# Temperature of maximum growth rate in exothermic chloride deposition

**Result to be derived.** Let a deposition reaction release heat $H$ per mole, have forward activation energy $E$, and stand at equilibrium with the supplied gas at $T_e$. Its growth rate peaks at $T_m$, where

$$\frac{1}{T_m}=\frac{1}{T_e}+\frac{R_0}{H}\ln\!\left(1+\frac{H}{E}\right).$$

**Conventions.** $R$ is the net growth rate, positive for deposition and negative for removal. $R_0$ is the gas constant. $E$ and $H$ are positive molar energies, and the standard reaction enthalpy is $\Delta H^\circ=-H$. Temperatures are absolute.

## 1. Reaction and premises

In the model, $\mathrm{PCl_3}$ and hydrogen supply phosphorus vapour and HCl, and the HCl carries indium as its monochloride:

$$\mathrm{PCl_3+\tfrac32 H_2\rightarrow \tfrac14 P_4+3\,HCl},\qquad \mathrm{In+HCl\rightarrow InCl+\tfrac12 H_2}.$$

The deposition reaction is

$$\mathrm{InCl(g)+\tfrac14 P_4(g)+\tfrac12 H_2(g)\rightleftharpoons InP(s)+HCl(g)}. \tag{1}$$

All molar quantities below refer to (1) as written. The premises are:

- **P1. Fixed gas.** The gases are ideal, and their partial pressures at the surface stay fixed while $T$ is varied. The solid is present and has unit activity.
- **P2. Constant heat.** $H>0$ does not depend on $T$.
- **P3. One slow step.** One elementary step limits the rate and occurs once per turnover of (1). All other steps are at equilibrium. Each step obeys mass action.
- **P4. Arrhenius forward rate.** At fixed gas composition the forward rate is $R_+=A\,e^{-E/(R_0T)}$, with $A>0$ and $E>0$ independent of $T$. The constant molar volume of the solid, which converts moles per area to thickness, is contained in $A$.

With standard pressure $p^\circ$, the reaction quotient is

$$Q=\frac{p_{\mathrm{HCl}}/p^\circ}{(p_{\mathrm{InCl}}/p^\circ)\,(p_{\mathrm{P_4}}/p^\circ)^{1/4}\,(p_{\mathrm{H_2}}/p^\circ)^{1/2}}. \tag{2}$$

By P1, $Q$ is constant during the temperature variation.

## 2. Ratio of reverse to forward rate

Let step $i$ have quotient $Q_i$, equilibrium constant $K_i$, and occur $\sigma_i$ times per turnover. The steps add up to (1), so the activities of the intermediates cancel in the product:

$$\prod_i\left(\frac{Q_i}{K_i}\right)^{\sigma_i}=\frac{Q}{K}. \tag{3}$$

For every equilibrated step $Q_i/K_i=1$. The slow step $s$ has $\sigma_s=1$, hence $Q_s/K_s=Q/K$.

Mass action gives the reverse-to-forward rate ratio of the slow step as $(k_-/k_+)Q_s$. Detailed balance gives $k_+/k_-=K_s$. Therefore

$$\frac{R_-}{R_+}=\frac{Q_s}{K_s}=\frac{Q}{K(T)},\qquad R=R_+-R_-=R_+\left[1-\frac{Q}{K(T)}\right]. \tag{4}$$

## 3. Temperature dependence of the driving factor

The van 't Hoff equation with $\Delta H^\circ=-H$ reads

$$\frac{d\ln K}{dT}=-\frac{H}{R_0T^2}. \tag{5}$$

$K$ falls as $T$ rises, so at most one temperature satisfies $K(T_e)=Q$. Let this temperature exist. Integration from $T_e$ to $T$, with $H$ constant, gives

$$\ln\frac{K(T)}{Q}=-\int_{T_e}^{T}\frac{H}{R_0T'^2}\,dT'=\frac{H}{R_0}\left(\frac1T-\frac1{T_e}\right). \tag{6}$$

Insertion of (6) and P4 into (4) yields the rate law

$$R=A\,e^{-E/(R_0T)}\left\{1-\exp\!\left[-\frac{H}{R_0}\left(\frac1T-\frac1{T_e}\right)\right]\right\}. \tag{7}$$

For $T<T_e$ the brace is positive and the solid grows. At $T_e$ it vanishes. For $T>T_e$ it is negative and the solid is removed.

Written as a difference of two rates, (7) is

$$R=A\,e^{-E/(R_0T)}-A\,e^{H/(R_0T_e)}\,e^{-(E+H)/(R_0T)}. \tag{8}$$

The reverse rate thus has activation energy $E+H$. Its relative increase with temperature, $d\ln R_-/dT=(E+H)/(R_0T^2)$, is larger than that of the forward rate, $d\ln R_+/dT=E/(R_0T^2)$.

## 4. Position of the maximum

Set

$$x=\frac1T,\qquad x_e=\frac1{T_e},\qquad a=\frac{E}{R_0},\qquad b=\frac{H}{R_0}.$$

Then $R=A\,e^{-ax}\left[1-e^{-b(x-x_e)}\right]$. The product rule gives

$$\frac{dR}{dx}=A\,e^{-ax}\left\{-a\left[1-e^{-b(x-x_e)}\right]+b\,e^{-b(x-x_e)}\right\}$$

$$\phantom{\frac{dR}{dx}}=A\,e^{-ax}\left[(a+b)\,e^{-b(x-x_e)}-a\right]. \tag{9}$$

The prefactor is positive. The bracket decreases strictly with $x$ and has one zero, at

$$e^{-b(x_m-x_e)}=\frac{a}{a+b}. \tag{10}$$

Taking the logarithm gives

$$x_m=x_e+\frac1b\ln\!\left(1+\frac ba\right), \tag{11}$$

and restoring the original quantities gives

$$\boxed{\frac{1}{T_m}=\frac{1}{T_e}+\frac{R_0}{H}\ln\!\left(1+\frac{H}{E}\right)} \tag{12}$$

**It is a maximum.** By (9), $R$ increases with $x$ for $x<x_m$ and decreases for $x>x_m$. Since $x=1/T$ is a monotonic function of $T$, the stationary point is the single global maximum over $T>0$. The logarithm is positive, so $0<T_m<T_e$: the peak lies on the growth side of equilibrium.

**Rate balance at the peak.** Equation (10) states $R_-/R_+=E/(E+H)$, or

$$E\,R_+=(E+H)\,R_-. \tag{13}$$

The two rates have equal temperature derivatives there, because $dR_+/dT=E R_+/(R_0T^2)$ and $dR_-/dT=(E+H)R_-/(R_0T^2)$.

## 5. Height and curvature of the peak

At $x_m$ the driving factor is $1-a/(a+b)=b/(a+b)$. From (11),

$$e^{-ax_m}=e^{-ax_e}\left(\frac{a}{a+b}\right)^{a/b}.$$

The maximum rate is therefore

$$R_m=A\,e^{-E/(R_0T_e)}\,\frac{H}{E+H}\left(\frac{E}{E+H}\right)^{E/H}. \tag{14}$$

Differentiate (9) once more. At $x_m$ the bracket vanishes, so the derivative of the bracket alone contributes:

$$\left.\frac{d^2R}{dx^2}\right|_{x_m}=-A\,e^{-ax_m}\,b(a+b)\,\frac{a}{a+b}=-ab\,A\,e^{-ax_m}.$$

Division by $R_m=A\,e^{-ax_m}\,b/(a+b)$ gives $-a(a+b)$. At a stationary point the second derivative transforms with $(dx/dT)^2=1/T_m^4$. Hence

$$\frac1{R_m}\left.\frac{d^2R}{dT^2}\right|_{T_m}=-\frac1{w^2},\qquad w=\frac{R_0T_m^2}{\sqrt{E(E+H)}}. \tag{15}$$

To second order in $T-T_m$, the relative loss of growth rate is $(T-T_m)^2/(2w^2)$.

## 6. Dependence on the parameters

**Energies.** The logarithm in (12) has an integral form:

$$\frac1{T_m}-\frac1{T_e}=\int_0^1\frac{R_0\,ds}{E+sH}. \tag{16}$$

The integrand decreases when $E$ or $H$ increases. At fixed $T_e$, a larger value of either energy moves $T_m$ closer to $T_e$. Bounding the integrand by its end values gives

$$\frac{R_0}{E+H}<\frac1{T_m}-\frac1{T_e}<\frac{R_0}{E}. \tag{17}$$

**Gas composition.** Let a new composition multiply $Q$ by $q$, with $E$ and $H$ unchanged. The new equilibrium temperature satisfies $K(T_e')=qQ$. Equation (6) gives $1/T_e'=1/T_e+(R_0/H)\ln q$, and (12) transfers the same shift to the peak:

$$\frac1{T_m'}=\frac1{T_m}+\frac{R_0}{H}\ln q. \tag{18}$$

A change of $A$ with composition does not enter, since $A$ cancels from the condition for the maximum. By (2), added HCl at otherwise fixed partial pressures gives $q>1$ and lowers $T_m$.

**Inversion.** If $T_m$, $T_e$ and $H$ are known, (12) yields the activation energy:

$$E=\frac{H}{\exp\!\left[\dfrac{H}{R_0}\left(\dfrac1{T_m}-\dfrac1{T_e}\right)\right]-1}. \tag{19}$$

## 7. Numerical illustration: InP from PCl₃

Take $T_e=$ 1000 K, with assumed model parameters $E=$ 150 kJ/mol and $H=$ 120 kJ/mol. The numbers that follow are results of this model.

**Peak temperature.** The logarithm in (12) is $\ln(1+H/E)=$ 0.588, and $R_0/H=$ 6.93 × 10⁻⁵ K⁻¹. Thus

$1/T_m=$ 0.0010407 K⁻¹, so $T_m=$ 960.9 K.

The peak lies 39.1 K below equilibrium.

**Rates around the peak.** All entries are divided by $R_m$, so $A$ is not needed.

| $T$ (K) | $R_+/R_m$ | $R_-/R_m$ | $R/R_m$ |
|---:|---:|---:|---:|
| 900 | 0.632 | 0.127 | 0.505 |
| 940 | 1.48 | 0.590 | 0.893 |
| 960.9 | 2.25 | 1.25 | 1 |
| 980 | 3.25 | 2.42 | 0.828 |
| 1000 | 4.69 | 4.69 | 0 |

Both one-way rates rise down the table, while their difference passes through its maximum.

The separation of the growth rate into forward and reverse rates in (8) is plotted against temperature, with $T_e=$ 1000 K, $E=$ 150 kJ/mol and $H=$ 120 kJ/mol held fixed and all rates divided by $R_m$. At $T_m$ the forward and reverse curves have equal slopes and the net rate peaks. They cross at $T_e$, above which the net rate is negative.

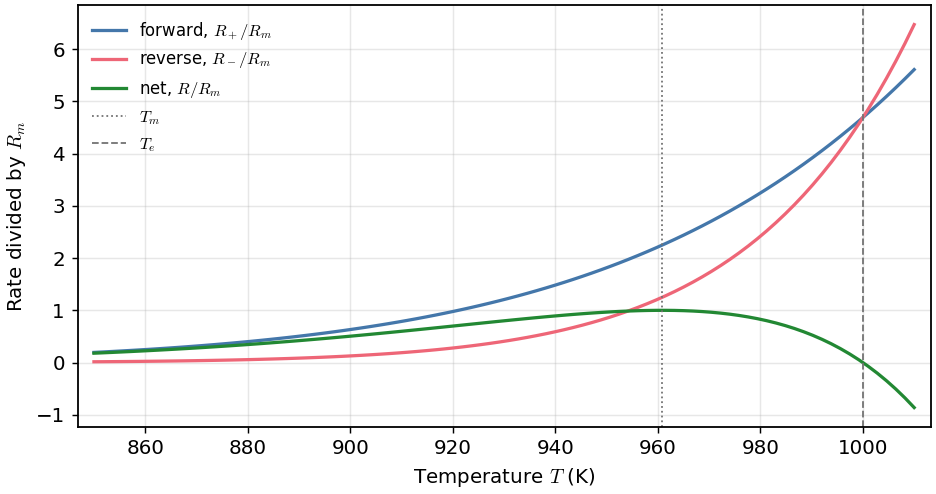

**Tolerance.** Equation (15) gives $w=$ 38.1 K. For an offset of 10 K, the second-order loss is 3.44 %. The full rate law gives a loss of 2.93 % on the cold side and 4.04 % on the hot side. The hot side is the more sensitive one in this example.

**More HCl.** Doubling the HCl partial pressure at the surface, with the other partial pressures fixed, gives $q=2$. Equation (18) then moves the peak to $T_m'=$ 918.5 K, a reduction of 42.4 K.